# Crystallizing a thin amorphous film: what does each change do?

An amorphous $\mathrm{Ge_2Sb_2Te_5}$ film is held at 150 °C. How do its half-crystallization time and final grain size respond when, one at a time,

1. the thickness $h$ is halved,
2. the growth speed $v$ is halved,
3. the temperature is raised by 10 K,
4. the film is made much thicker than its grains?

**Model.** After an incubation time $t_0$, nuclei appear at random at a steady rate $I$ per untransformed volume. Grains grow at constant, isotropic speed $v$ until they meet. In the thin film each grain is treated as a cylinder spanning $h$ from birth. Let $s=t-t_0$.

The assumed parameters are $h=$ 20 nm, $I=$ 5 × 10¹² cm⁻³ s⁻¹, $v=$ 1 nm/s and $t_0=$ 60 s. $I$ and $v$ follow Arrhenius laws with assumed activation energies $E_I=$ 2.8 eV and $E_v=$ 2.3 eV. The numerical results therefore belong to this model.

## Reasoning

Thin-film kinetics depend on $v$ and the nucleation rate per area, $Ih$. These form one time scale, $(Ihv^2)^{-1/3}$, and one length scale, $(v/Ih)^{1/3}$.

1. **Thinner film:** $Ih$ falls, so crystallization is slower and grains are larger.
2. **Slower growth:** crystallization is slower, but grains are smaller because more nuclei form before the film is full.
3. **Hotter film:** both rates rise, so crystallization is faster. Since $E_I>E_v$, nucleation gains more and grains are smaller.
4. **Much thicker film:** nuclei farther above and below can reach a given point, so crystallization is faster. At the same growth speed, grains have less time to spread before they meet, so they are smaller across.

## Calculation

A point stays amorphous if no nucleus has reached it. For random nuclei, that probability is $e^{-n}$, where $n$ is the expected number able to reach it. Counting fictitious nuclei inside existing grains changes nothing, since they cannot overtake the grain around them. Thus

$$n_{\rm film}=\int_0^s Ih\,\pi v^2(s-w)^2\,dw=\frac{\pi}{3}Ihv^2s^3,$$

$$n_{\rm bulk}=\int_0^s I\,\frac{4\pi}{3}v^3(s-w)^3\,dw=\frac{\pi}{3}Iv^3s^4.$$

The crystallized fraction is $X=1-e^{-n}$. Setting $n=\ln2$ gives

$$s_{1/2}^{\rm film}=\left(\frac{3\ln2}{\pi Ihv^2}\right)^{1/3},\qquad s_{1/2}^{\rm bulk}=\left(\frac{3\ln2}{\pi Iv^3}\right)^{1/4}.$$

Their activation energies are $(E_I+2E_v)/3$ and $(E_I+3E_v)/4$.

The final number of grains per film area is $N=Ih\int_0^\infty(1-X)\,ds$. Defining grain size as $d=N^{-1/2}$ gives

$$d=\frac{(\pi/3)^{1/6}}{\sqrt{\Gamma(4/3)}}\left(\frac{v}{Ih}\right)^{1/3}.$$

In the bulk, the final number of grains per volume is $N_V=I\int_0^\infty(1-X)\,ds$. Defining grain size there as $d_{\rm bulk}=N_V^{-1/3}$ gives

$$d_{\rm bulk}=\frac{(\pi/3)^{1/12}}{\Gamma(5/4)^{1/3}}\left(\frac{v}{I}\right)^{1/4}.$$

| Thin film | $s_{1/2}$ (s) | Time factor | $d$ (nm) | Size factor |
|---|---:|---:|---:|---:|
| Start | 188 | 1 | 230 | 1 |
| $h$ halved | 237 | 1.26 | 289 | 1.26 |
| $v$ halved | 298 | 1.59 | 182 | 0.794 |
| Hotter by 10 K | 39.4 | 0.210 | 207 | 0.900 |

In every row the film is thinner than its grain size.

For change 4, $n_{\rm bulk}/n_{\rm film}=vs/h$. At the starting film's half time this ratio is 9.39, so the bulk is ahead. Its half time is 107 s and its grain size is 123 nm, smaller than in the starting film. Both are independent of thickness.

How does each change alter the course of crystallization after incubation? The plot shows $X$ against $s$ for the starting film, with $h=$ 20 nm, $I=$ 5 × 10¹² cm⁻³ s⁻¹ and $v=$ 1 nm/s, and for each change made alone; heating by 10 K raises both $I$ and $v$. The hotter and the much thicker film reach half crystallization before the starting film, while halving $h$ delays it and halving $v$ delays it more.

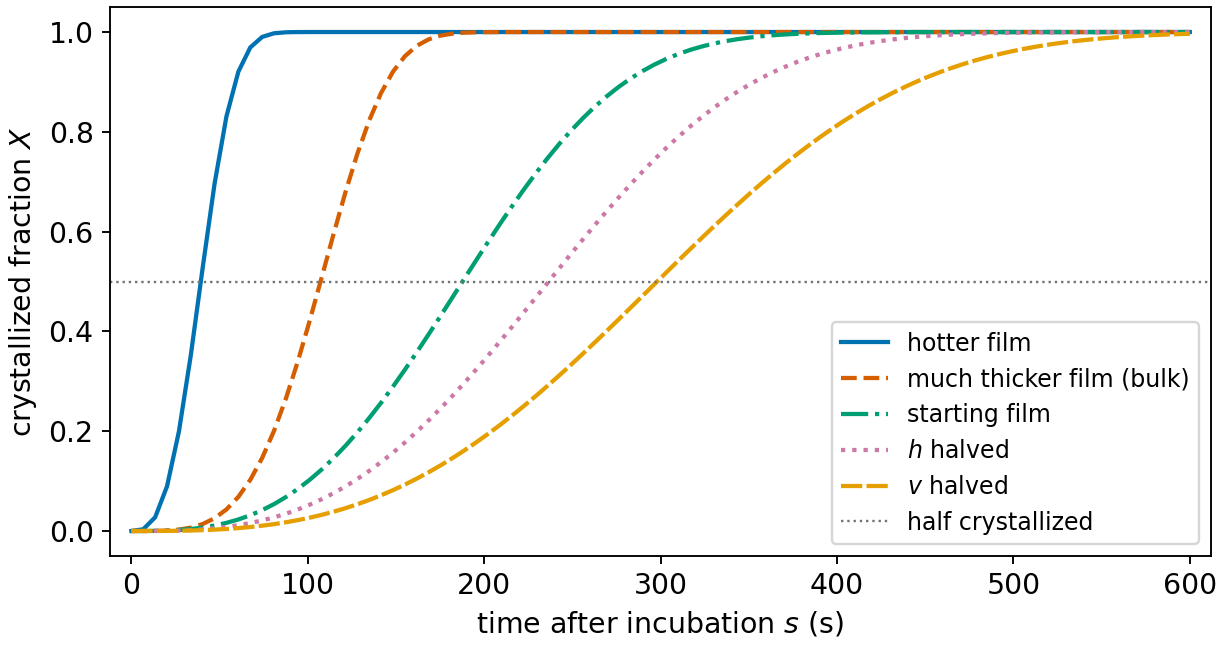

**Reading the clock.** These times exclude incubation. If $t_0$ stays fixed when $h$ is halved, the total half time rises from 248 s to 297 s, a factor of 1.20, which is smaller than the factor for $s_{1/2}$.